\section*{Setting and claim}

I work in $\mathcal H=L^2(0,L)$ with $0<L<\infty$ and the inner product $\langle\chi,\psi\rangle=\int_0^L\overline{\chi}\,\psi\,dx$, antilinear in its first argument. I write $H^1$ for the absolutely continuous functions on $[0,L]$ whose derivative is in $\mathcal H$, and $H^2$ for those functions in $H^1$ whose derivative is again in $H^1$. Functions in $H^1$ have well-defined end values and may be integrated by parts. An operator is a rule together with a domain, and two operators are equal when both agree. A densely defined operator $A$ is symmetric if $\langle\chi,A\psi\rangle=\langle A\chi,\psi\rangle$ on its domain, and self-adjoint if $A=A^*$, domains included.

My starting operator is
\begin{equation}\label{eq:p}
\hat p\,\psi=-i\hbar\psi',\qquad D_{\min}=\{\psi\in H^1:\psi(0)=\psi(L)=0\}.
\end{equation}
Its domain is dense, since it contains the smooth functions of compact support in $(0,L)$. With an inverse length $\kappa>0$, I define the deficiency indices as
\begin{equation}\label{eq:indices}
d_\pm=\dim\operatorname{Ran}(\hat p\pm i\hbar\kappa)^\perp=\dim\ker(\hat p^*\mp i\hbar\kappa).
\end{equation}
For a mass $m>0$, the Dirichlet kinetic energy is
\begin{equation}\label{eq:TD}
T_D\psi=-\frac{\hbar^2}{2m}\psi'',\qquad D(T_D)=H^2\cap D_{\min}.
\end{equation}

I prove three statements, each of them twice.

(i) The operator $\hat p$ is symmetric, with $(d_+,d_-)=(1,1)$.

(ii) Its self-adjoint extensions in $\mathcal H$ are the operators $\hat p_\theta=-i\hbar\,d/dx$ on
\begin{equation}\label{eq:Dtheta}
D_\theta=\{\psi\in H^1:\psi(L)=e^{i\theta}\psi(0)\},\qquad 0\le\theta<2\pi,
\end{equation}
and the spectrum of $\hat p_\theta$ consists of the simple eigenvalues
\begin{equation}\label{eq:spec}
p_n=\frac{\hbar(2\pi n+\theta)}{L},\qquad n\in\mathbb Z.
\end{equation}

(iii) For no $\theta$ is $T_D$ equal to $\hat p_\theta^2/2m$, or unitarily equivalent to it.

Both derivations draw on two elementary facts. The first is that the functions $b_n(x)=L^{-1/2}e^{2\pi inx/L}$ form an orthonormal basis of $\mathcal H$. The second is
\begin{equation}\label{eq:range}
\operatorname{Ran}\hat p=M,\qquad M=\Big\{f\in\mathcal H:\int_0^Lf\,dx=0\Big\}=\{b_0\}^\perp.
\end{equation}
Indeed, the derivative of a function in $D_{\min}$ integrates to zero. Conversely, for $f\in M$ the function $(i/\hbar)\int_0^xf\,dy$ lies in $D_{\min}$, and $\hat p$ maps it to $f$.

\section*{First route: deficiency subspaces}

\subsection*{The adjoint}

For $\chi,\psi\in H^1$, integration by parts gives
\begin{equation}\label{eq:form}
\langle\chi,-i\hbar\psi'\rangle-\langle-i\hbar\chi',\psi\rangle
=-i\hbar\Big[\overline{\chi(L)}\,\psi(L)-\overline{\chi(0)}\,\psi(0)\Big].
\end{equation}
The right side vanishes when both functions lie in $D_{\min}$, so $\hat p$ is symmetric. It also vanishes when $\psi\in D_{\min}$ and $\chi$ is any function in $H^1$. Hence $H^1\subset D(\hat p^*)$, and there $\hat p^*\chi=-i\hbar\chi'$.

For the reverse inclusion I take $\chi\in D(\hat p^*)$, put $\eta=\hat p^*\chi$, and define $X(x)=(i/\hbar)\int_0^x\eta\,dy$. Then $X\in H^1$ and $-i\hbar X'=\eta$. For every $\psi\in D_{\min}$, the definition of the adjoint and \eqref{eq:form} give
\begin{equation}
\langle\chi,\hat p\psi\rangle=\langle\eta,\psi\rangle=\langle X,\hat p\psi\rangle.
\end{equation}
So $\chi-X$ is orthogonal to the range of $\hat p$, and by \eqref{eq:range} it is a constant. Therefore $\chi\in H^1$, and
\begin{equation}\label{eq:adjoint}
\hat p^*\chi=-i\hbar\chi',\qquad D(\hat p^*)=H^1,
\end{equation}
with no boundary condition. The constant function belongs to $H^1$ and not to $D_{\min}$, so $\hat p$ is not self-adjoint.

I also need $\hat p$ to be closed. From $\hat p\subset\hat p^*$ follows $\hat p^{**}\subset\hat p^*$. A function $\psi$ in the domain of $\hat p^{**}$ thus lies in $H^1$ and makes the right side of \eqref{eq:form} vanish for all $\chi\in H^1$. The choices $\chi=x$ and $\chi=L-x$ force $\psi(L)=0$ and $\psi(0)=0$. Hence $\hat p^{**}=\hat p$, and $\hat p$ is closed.

\subsection*{The indices}

By \eqref{eq:adjoint}, the equations $\hat p^*f=\pm i\hbar\kappa f$ read $f'=\mp\kappa f$. Each has a one-dimensional space of solutions, spanned respectively by
\begin{equation}
f_+(x)=e^{-\kappa x},\qquad f_-(x)=e^{-\kappa(L-x)}.
\end{equation}
Both lie in $H^1$, and I have scaled them to have the same norm,
\begin{equation}
\|f_+\|^2=\|f_-\|^2=\frac{1-e^{-2\kappa L}}{2\kappa}.
\end{equation}
So $d_+=d_-=1$, which completes (i).

\subsection*{The extensions}

Von Neumann's extension theorem applies to a closed, densely defined symmetric operator. It puts the self-adjoint extensions in one-to-one correspondence with the unitary maps $U$ from $\ker(\hat p^*-i\hbar\kappa)$ onto $\ker(\hat p^*+i\hbar\kappa)$. The extension belonging to $U$ is the restriction of $\hat p^*$ to the vectors $\psi_0+f+Uf$, with $\psi_0\in D_{\min}$ and $f$ in the first kernel.

Since the two kernels are lines and $f_\pm$ have equal norms, the unitary maps are $Uf_+=e^{i\gamma}f_-$ with $0\le\gamma<2\pi$. The corresponding domain consists of the functions
\begin{equation}\label{eq:vN}
\psi=\psi_0+c\,\big(f_++e^{i\gamma}f_-\big),\qquad c\in\mathbb C.
\end{equation}
With $a=e^{-\kappa L}$, so that $0<a<1$, their end values are
\begin{equation}
\psi(0)=c\,(1+ae^{i\gamma}),\qquad\psi(L)=c\,(a+e^{i\gamma}).
\end{equation}
Both brackets have the squared modulus $1+a^2+2a\cos\gamma$, which is at least $(1-a)^2$ and hence positive. Their ratio is therefore a phase, which I call $e^{i\theta}$:
\begin{equation}\label{eq:mobius}
e^{i\theta}=\frac{a+e^{i\gamma}}{1+ae^{i\gamma}},\qquad
e^{i\gamma}=\frac{e^{i\theta}-a}{1-ae^{i\theta}}.
\end{equation}
The second formula is the first solved for $e^{i\gamma}$, and it has modulus one for every real $\theta$ by the same argument. The map $\gamma\mapsto\theta$ is thus a bijection of the circle.

Every function \eqref{eq:vN} now lies in $D_\theta$. Conversely, given $\psi\in D_\theta$, I choose $c=\psi(0)/(1+ae^{i\gamma})$. Then $\psi-c(f_++e^{i\gamma}f_-)$ vanishes at $0$ by construction and at $L$ by \eqref{eq:mobius}, so $\psi$ has the form \eqref{eq:vN}. The self-adjoint extensions are therefore the $\hat p_\theta$, each occurring once.

\subsection*{The spectrum}

The solutions of $-i\hbar u'=\lambda u$ are the multiples of $e^{i\lambda x/\hbar}$. The condition \eqref{eq:Dtheta} requires $e^{i\lambda L/\hbar}=e^{i\theta}$, whose roots are the numbers \eqref{eq:spec}. The normalised eigenfunctions are
\begin{equation}\label{eq:un}
u_n(x)=L^{-1/2}e^{ip_nx/\hbar}=e^{i\theta x/L}\,b_n(x).
\end{equation}
Multiplication by $e^{i\theta x/L}$ is unitary, so the $u_n$ are an orthonormal basis, in which the self-adjoint operator $\hat p_\theta$ is diagonal. A number $\lambda$ different from all $p_n$ has a positive distance from them, because they are evenly spaced. Then $\sum_n(p_n-\lambda)^{-1}|u_n\rangle\langle u_n|$ is a bounded inverse of $\hat p_\theta-\lambda$. There is no further spectrum, and (ii) is proved.

\subsection*{The kinetic energy}

The domain of $\hat p^*\hat p$ consists of the $\psi\in D_{\min}$ with $\psi'\in H^1$. Comparison with \eqref{eq:TD} gives
\begin{equation}
T_D=\frac{\hat p^*\hat p}{2m},
\end{equation}
which is self-adjoint by von Neumann's theorem on $A^*A$ for closed, densely defined $A$. The square of $\hat p_\theta$ requires both $\psi$ and $\psi'$ to lie in $D_\theta$:
\begin{equation}\label{eq:dom2}
D(\hat p_\theta^2)=\{\psi\in H^2:\psi(L)=e^{i\theta}\psi(0),\ \psi'(L)=e^{i\theta}\psi'(0)\}.
\end{equation}
The function $u_0$ belongs to this domain, but it has constant modulus and so is not in $D(T_D)$. The polynomial $w=x(L-x)^2$ belongs to $D(T_D)$, but $w'(0)=L^2$ and $w'(L)=0$ violate \eqref{eq:dom2} for every $\theta$. Neither domain contains the other, and the operators are different.

To exclude unitary equivalence I compare the lowest eigenvalues. On $D(T_D)$ I have $\langle\psi,T_D\psi\rangle=\hbar^2\|\psi'\|^2/2m$, which is positive for $\psi\ne0$. The eigenfunctions are therefore sines, and the two end conditions select $\sin(j\pi x/L)$, with the simple eigenvalues
\begin{equation}\label{eq:ED}
E_j^D=\frac{\hbar^2\pi^2j^2}{2mL^2},\qquad j=1,2,\dots
\end{equation}
The eigenvalues of $\hat p_\theta^2/2m$ are $p_n^2/2m$, and the lowest of them is
\begin{equation}
E_{\min}(\theta)=\frac{\hbar^2}{2mL^2}\,\min(\theta,\,2\pi-\theta)^2.
\end{equation}
For $\theta\ne\pi$ this lies below $E_1^D$. For $\theta=\pi$ it equals $E_1^D$, but it is doubly degenerate, since $n=0$ and $n=-1$ both reach it. Unitary equivalence preserves eigenvalues and their multiplicities, so (iii) follows.

\section*{Second route: bounded inverses}

\subsection*{An integral operator and the indices}

I start again from \eqref{eq:p} and \eqref{eq:range}, and use nothing from the first route. I define
\begin{equation}\label{eq:K}
(Kf)(x)=\frac{i}{2\hbar}\int_0^L\operatorname{sgn}(x-y)\,f(y)\,dy.
\end{equation}
The integral kernel is bounded and Hermitian on a finite square, so $K$ is a bounded self-adjoint operator on $\mathcal H$. Splitting the integral at $y=x$ shows that $Kf\in H^1$, with
\begin{equation}\label{eq:Kprop}
-i\hbar(Kf)'=f,\qquad(Kf)(L)=-(Kf)(0)=\frac{i}{2\hbar}\int_0^Lf\,dy.
\end{equation}
For $f\in M$ both end values vanish, so $Kf\in D_{\min}$ and $\hat pKf=f$. For $\psi\in D_{\min}$, the difference $\psi-K\hat p\psi$ has zero derivative and zero end values, so it vanishes. Thus $K$ maps $M$ bijectively onto $D_{\min}$ and inverts $\hat p$ there.

The symmetry of $\hat p$ now follows from that of $K$. For $f,g\in M$,
\begin{equation}
\langle Kf,\hat pKg\rangle=\langle Kf,g\rangle=\langle f,Kg\rangle=\langle\hat pKf,Kg\rangle.
\end{equation}
For any complex $z$ and $f\in M$ I have $(\hat p-z)Kf=(1-zK)f$, and so
\begin{equation}
\operatorname{Ran}(\hat p-z)=(1-zK)\,M.
\end{equation}
If $z$ is not real, then $1/z$ is outside the real spectrum of $K$, and $1-zK$ is a bounded bijection of $\mathcal H$ with a bounded inverse. Such a map takes the closed subspace $M$ of codimension one to a closed subspace of codimension one. With $z=\mp i\hbar\kappa$, the first expression in \eqref{eq:indices} gives $d_\pm=1$. This proves (i).

\subsection*{Invertible extensions}

Let $A$ be any self-adjoint extension of $\hat p$. Its range is a linear subspace containing $M$, so it is either $\mathcal H$ or $M$. Self-adjointness also gives $\ker A=(\operatorname{Ran}A)^\perp$. I treat the two cases in turn.

If the range is $\mathcal H$, then $A$ is injective. Its inverse $R$ is symmetric and defined everywhere, hence bounded by the Hellinger--Toeplitz theorem. Because $A$ extends $\hat p$, the operators $R$ and $K$ agree on $M$. The self-adjoint difference $R-K$ vanishes on $M$, so its range lies in $M^\perp$, the line through $b_0$. It follows that
\begin{equation}
R=K+t\,|b_0\rangle\langle b_0|,\qquad t\in\mathbb R.
\end{equation}
I parametrise $t=(L/2\hbar)\cot(\theta/2)$, which covers the real line once as $\theta$ runs through $(0,2\pi)$. The operator, now called $R_\theta$, has the integral kernel
\begin{equation}\label{eq:R}
R_\theta(x,y)=\frac{\cot(\theta/2)+i\operatorname{sgn}(x-y)}{2\hbar}
=\frac{e^{i\theta\operatorname{sgn}(x-y)/2}}{2\hbar\sin(\theta/2)},\qquad x\ne y.
\end{equation}

Conversely, each $R_\theta$ yields an extension. The added term is constant in $x$, so $-i\hbar(R_\theta f)'=f$ still holds and $R_\theta$ is injective. The inverse of an injective self-adjoint operator is self-adjoint. This inverse acts as $-i\hbar\,d/dx$, and it extends $\hat p$ because $R_\theta=K$ on $M$.

Its domain is the range of $R_\theta$, which I read from the end values
\begin{equation}
\begin{aligned}
(R_\theta f)(0)&=\frac{e^{-i\theta/2}}{2\hbar\sin(\theta/2)}\int_0^Lf\,dy,\\
(R_\theta f)(L)&=\frac{e^{i\theta/2}}{2\hbar\sin(\theta/2)}\int_0^Lf\,dy.
\end{aligned}
\end{equation}
They show that the range is contained in $D_\theta$. For any $\psi\in D_\theta$, the difference $\psi-R_\theta(-i\hbar\psi')$ is a constant that lies in $D_\theta$, and it vanishes because $e^{i\theta}\ne1$. The range is therefore all of $D_\theta$, and $R_\theta^{-1}=\hat p_\theta$ for $0<\theta<2\pi$.

\subsection*{The extension with a null vector}

If the range of $A$ is $M$, then $\ker A$ is the line through $b_0$. For $\psi\in D(A)$, the vector $KA\psi$ lies in $D_{\min}$, and $A$ annihilates $\psi-KA\psi$. Hence $D(A)=D_{\min}+\mathbb Cb_0$. This is the periodic domain $D_{\theta=0}$, on which $A$ acts as $-i\hbar\,d/dx$, so there is at most one extension of this kind.

To see that it exists, I introduce the orthogonal projector onto $M$,
\begin{equation}\label{eq:Pi}
\Pi=1-|b_0\rangle\langle b_0|.
\end{equation}
The restriction of $\Pi K$ to $M$ is bounded and self-adjoint in $M$, and it is injective by \eqref{eq:Kprop}. Its range $\Pi D_{\min}$ consists of the periodic $H^1$ functions of zero mean. Its inverse is self-adjoint in $M$, and the direct sum of that inverse with the zero operator on $\mathbb Cb_0$ is $\hat p_{\theta=0}$. This completes the list of extensions.

\subsection*{The spectrum from a convolution}

For $0<\theta<2\pi$, let $W$ be multiplication by $e^{i\theta x/L}$. The operator $W^{-1}R_\theta W$ has the integral kernel $e^{-i\theta(x-y)/L}R_\theta(x,y)$. By \eqref{eq:R} this equals $r(x-y)$ for $x>y$ and $r(x-y+L)$ for $x<y$, where
\begin{equation}
r(s)=\frac{e^{i\theta/2}\,e^{-i\theta s/L}}{2\hbar\sin(\theta/2)},\qquad0<s<L.
\end{equation}
It is thus a convolution on a circle of circumference $L$. Each $b_n$ is an eigenvector, with the eigenvalue
\begin{equation}
\begin{aligned}
\int_0^Lr(s)\,e^{-2\pi ins/L}\,ds
&=\frac{e^{i\theta/2}}{2\hbar\sin(\theta/2)}\,\frac{L\,(1-e^{-i\theta})}{i(2\pi n+\theta)}\\
&=\frac{L}{\hbar(2\pi n+\theta)}.
\end{aligned}
\end{equation}
So $\hat p_\theta=R_\theta^{-1}$ is diagonal in the orthonormal basis $Wb_n$, with the reciprocal eigenvalues \eqref{eq:spec}.

For $\theta=0$ and $n\ne0$, direct integration in \eqref{eq:K} gives
\begin{equation}
Kb_n=\frac{L}{2\pi\hbar n}\,(b_n-b_0),\qquad\Pi Kb_n=\frac{L}{2\pi\hbar n}\,b_n.
\end{equation}
Together with the null vector $b_0$, this gives \eqref{eq:spec} again. In both cases the eigenvalues are distinct and have no finite accumulation point, so they are simple and make up the whole spectrum. This proves (ii).

\subsection*{The kinetic energy from its inverse}

The operator $T_D$ is injective, because a linear function with two zeros vanishes. The square of $\hat p_{\theta=0}$ annihilates $b_0$, which settles (iii) for $\theta=0$.

For $0<\theta<2\pi$, the inverse of $\hat p_\theta^2/2m$ is $2mR_\theta^2$. To find the inverse of $T_D$, I take $f\in\mathcal H$ and put $g=\Pi R_\theta f$. Then $g$ lies in $H^1\cap M$ and satisfies $-i\hbar g'=f$. The function $\psi=2mR_\theta g=2mKg$ lies in $D_{\min}$ and satisfies $-i\hbar\psi'=2mg$. Hence $\psi\in H^2$ and $-\hbar^2\psi''/2m=f$, which means
\begin{equation}
T_D^{-1}=2m\,R_\theta\Pi R_\theta.
\end{equation}
Inserting \eqref{eq:Pi}, I find that the two inverses differ by an operator of rank one:
\begin{equation}\label{eq:rankone}
\Big(\frac{\hat p_\theta^2}{2m}\Big)^{-1}-T_D^{-1}=2m\,|v\rangle\langle v|,\qquad v=R_\theta b_0.
\end{equation}
From \eqref{eq:R},
\begin{equation}
v(x)=\frac{L\cot(\theta/2)+i(2x-L)}{2\hbar\sqrt L},\qquad
\|v\|^2=\frac{L^2}{4\hbar^2}\Big(\cot^2\frac\theta2+\frac13\Big).
\end{equation}
The norm is positive for every $\theta$, so the two operators are different.

To exclude unitary equivalence I take traces. The operator $R_\theta$ is self-adjoint and Hilbert--Schmidt, so the trace of its square is the integral of $|R_\theta(x,y)|^2$ over the square. That modulus is constant by \eqref{eq:R}. With \eqref{eq:rankone} I obtain
\begin{equation}\label{eq:traces}
\begin{aligned}
\operatorname{Tr}\Big(\frac{\hat p_\theta^2}{2m}\Big)^{-1}&=\frac{mL^2}{2\hbar^2\sin^2(\theta/2)},\\
\operatorname{Tr}T_D^{-1}&=\frac{mL^2}{2\hbar^2\sin^2(\theta/2)}-2m\|v\|^2=\frac{mL^2}{3\hbar^2}.
\end{aligned}
\end{equation}
The ratio of the first trace to the second is $3/[2\sin^2(\theta/2)]$, which is at least $3/2$. The trace is a unitary invariant, so (iii) is proved again.

As a check between the routes, I sum the reciprocals of the levels \eqref{eq:ED} using $\sum_{j\ge1}j^{-2}=\pi^2/6$. The result is $mL^2/3\hbar^2$, in agreement with \eqref{eq:traces}.

\section*{The charge operator of a Cooper-pair box}

I model an aluminium Cooper-pair box as one island of total capacitance $C$, joined to a reservoir by a junction of Josephson energy $E_J$. Its single degree of freedom is the phase $\varphi\in[0,2\pi]$. I take as a premise that the excess pair number $\hat N=-i\,d/d\varphi$ has integer eigenvalues. By \eqref{eq:spec} with $L=2\pi$, this selects periodic wave functions, $\Psi(2\pi)=\Psi(0)$. Let $q_e$ be the elementary charge and $n_g$ a constant offset charge, counted in pairs. The charge operator and the Hamiltonian of the model are
\begin{equation}
\begin{aligned}
\hat Q&=-2q_e(\hat N-n_g),\\
\hat H&=4E_C(\hat N-n_g)^2-E_J\cos\varphi,\qquad E_C=\frac{q_e^2}{2C}.
\end{aligned}
\end{equation}

The unitary substitution $\psi=e^{-in_g\varphi}\Psi$ leaves $\cos\varphi$ unchanged. It turns $\hat N-n_g$ into $-i\,d/d\varphi$ with the boundary condition $\psi(2\pi)=e^{-2\pi in_g}\psi(0)$. The correspondence with the interval problem is therefore
\begin{equation}
\hat Q\ \to\ -\frac{2q_e}{\hbar}\,\hat p_\theta,\qquad
\theta=-2\pi n_g\ (\mathrm{mod}\ 2\pi),\qquad
\frac{\hbar^2}{2m}\ \to\ 4E_C.
\end{equation}
The offset charge, modulo one pair, is the extension parameter, and the charge eigenvalues are $-2q_e(k-n_g)$ with $k\in\mathbb Z$. At $E_J=0$ the box has the levels $4E_C(k-n_g)^2$, whereas Dirichlet conditions give $E_Cj^2$ by \eqref{eq:ED}. By (iii), no offset charge makes these spectra agree with their multiplicities.

The Josephson term is bounded and symmetric, so adding it preserves domains and self-adjointness. Hence $\hat H_D=T_D-E_J\cos\varphi$ differs from the transformed box Hamiltonian for every $n_g$ and $E_J$.

At $n_g=0$ and at $n_g=1/2$ the two nevertheless share individual levels. The eigenvalues of $\hat H_D$ are simple, since a solution with $\psi(0)=0$ is fixed by $\psi'(0)$. Also, $\hat H_D$ commutes with the reflection $\varphi\mapsto2\pi-\varphi$, so each eigenfunction is even or odd about $\pi$. An even one has $\psi'(2\pi)=-\psi'(0)$ and satisfies \eqref{eq:dom2} with $\theta=\pi$. An odd one has $\psi'(2\pi)=\psi'(0)$ and satisfies it with $\theta=0$. Every Dirichlet level is thus a level of the box at $n_g=1/2$ or at $n_g=0$.

For numbers I assume the model parameters $E_C=0.1$ meV and $E_J=0.1$ meV, so the following levels are those of the model. In the charge basis and in the basis $\pi^{-1/2}\sin(j\varphi/2)$, respectively, the matrix elements are
\begin{equation}
\begin{aligned}
H_{kl}&=4E_C(k-n_g)^2\delta_{kl}-\tfrac12E_J\,\delta_{|k-l|,1},\\
(H_D)_{jl}&=E_Cj^2\delta_{jl}-\tfrac12E_J\,\big(\delta_{|j-l|,2}-\delta_{j+l,2}\big).
\end{aligned}
\end{equation}
I diagonalise them with $|k|\le10$ and $1\le j\le20$. Doubling these cut-offs changes no entry of the table by more than one part in $10^6$. The three lowest levels, in meV, are:

\begin{center}
\begin{tabular}{lccc}
\hline
Boundary condition & first & second & third\\
\hline
$n_g=0$, $\theta=0$ & $-0.0122$ & $0.3979$ & $0.4101$\\
$n_g=1/4$, $\theta=3\pi/2$ & $0.0092$ & $0.2341$ & $0.6274$\\
$n_g=1/2$, $\theta=\pi$ & $0.0471$ & $0.1467$ & $0.9014$\\
Dirichlet & $0.1467$ & $0.3979$ & $0.9018$\\
\hline
\end{tabular}
\end{center}

The first Dirichlet level is the second level at $n_g=1/2$, and the second Dirichlet level is the second level at $n_g=0$. The Dirichlet ground level lies above the ground level at each of the three offsets.

The second level of the box falls from the second Dirichlet level at $n_g=0$ to the first at $n_g=1/2$, while the ground level of the box stays below both throughout. In the figure I plot the three lowest box levels against $n_g$ and the two lowest Dirichlet levels as horizontal lines, each set numbered from below, at $E_C=0.1$ meV and $E_J=0.1$ meV.

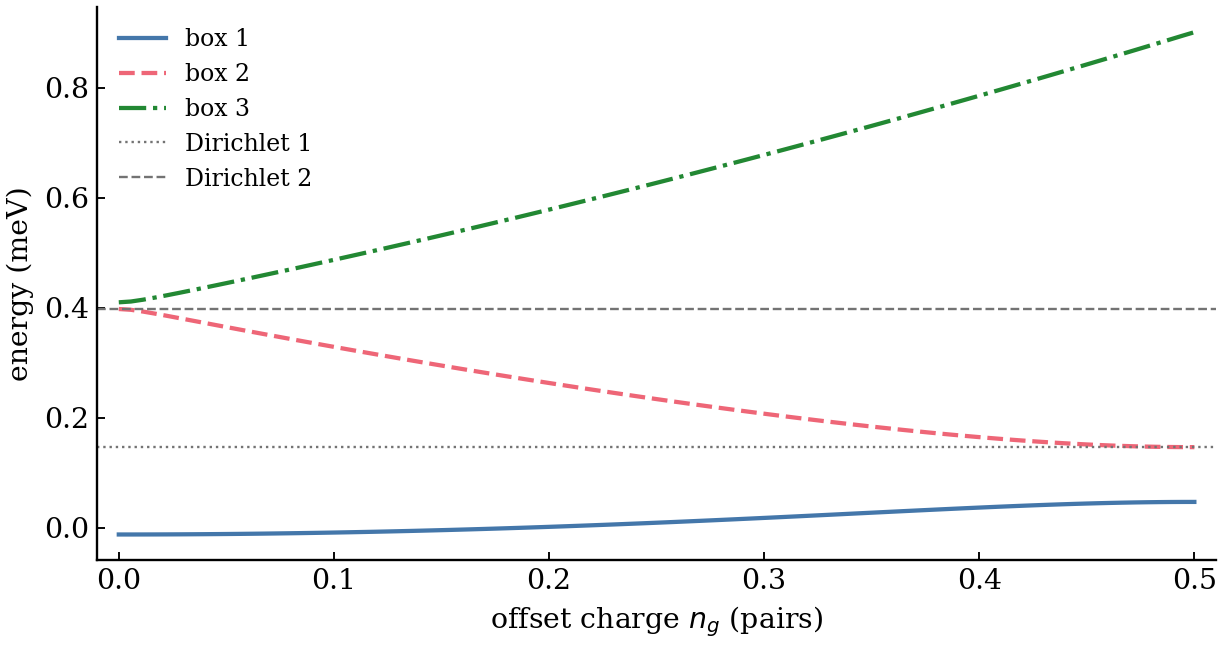

\section*{What each route assumes}

Both routes assume a finite interval, complex scalar wave functions with the Lebesgue inner product, and the starting domain \eqref{eq:p}. Both seek extensions within the same Hilbert space. They share the completeness of the Fourier basis and the range formula \eqref{eq:range}, and neither uses a conclusion of the other.

The first route rests on von Neumann's extension theorem. Its hypotheses are that $\hat p$ is densely defined, symmetric and closed, and I verified each of them. The route needs the adjoint explicitly, together with the solutions of its differential equation at $\pm i\hbar\kappa$. The finite length enters through the square integrability of both exponentials and through the second end point in \eqref{eq:form}. The scale $\kappa$ is arbitrary: it changes the labelling \eqref{eq:mobius} and leaves the family $D_\theta$ unchanged. All values of $\theta$ are treated together. For (iii), this route uses the theorem on $A^*A$, the explicit domains, and the lowest eigenvalues with their multiplicities.

The second route rests on the fact that $\hat p$ has a bounded inverse on a closed range of codimension one. The finite length enters here, by making $K$ bounded and the constant function normalisable. The general tools are the Hellinger--Toeplitz theorem, the relation $\ker A=(\operatorname{Ran}A)^\perp$ for self-adjoint $A$, the reality of a self-adjoint spectrum, and the self-adjointness of the inverse of an injective self-adjoint operator. The route needs neither the domain of $\hat p^*$ nor the extension theorem. Because it inverts at zero momentum, it has to treat the periodic extension separately. For (iii), it uses the Hilbert--Schmidt property of $R_\theta$ and the invariance of the trace, and it needs no Dirichlet eigenvalue.

Neither route singles out a value of $\theta$, since every $\hat p_\theta$ is self-adjoint and extends the same $\hat p$. In the box model that value comes from two further premises, the integer spectrum of the pair number and the prescribed offset charge, which together give $\theta=-2\pi n_g$ modulo $2\pi$.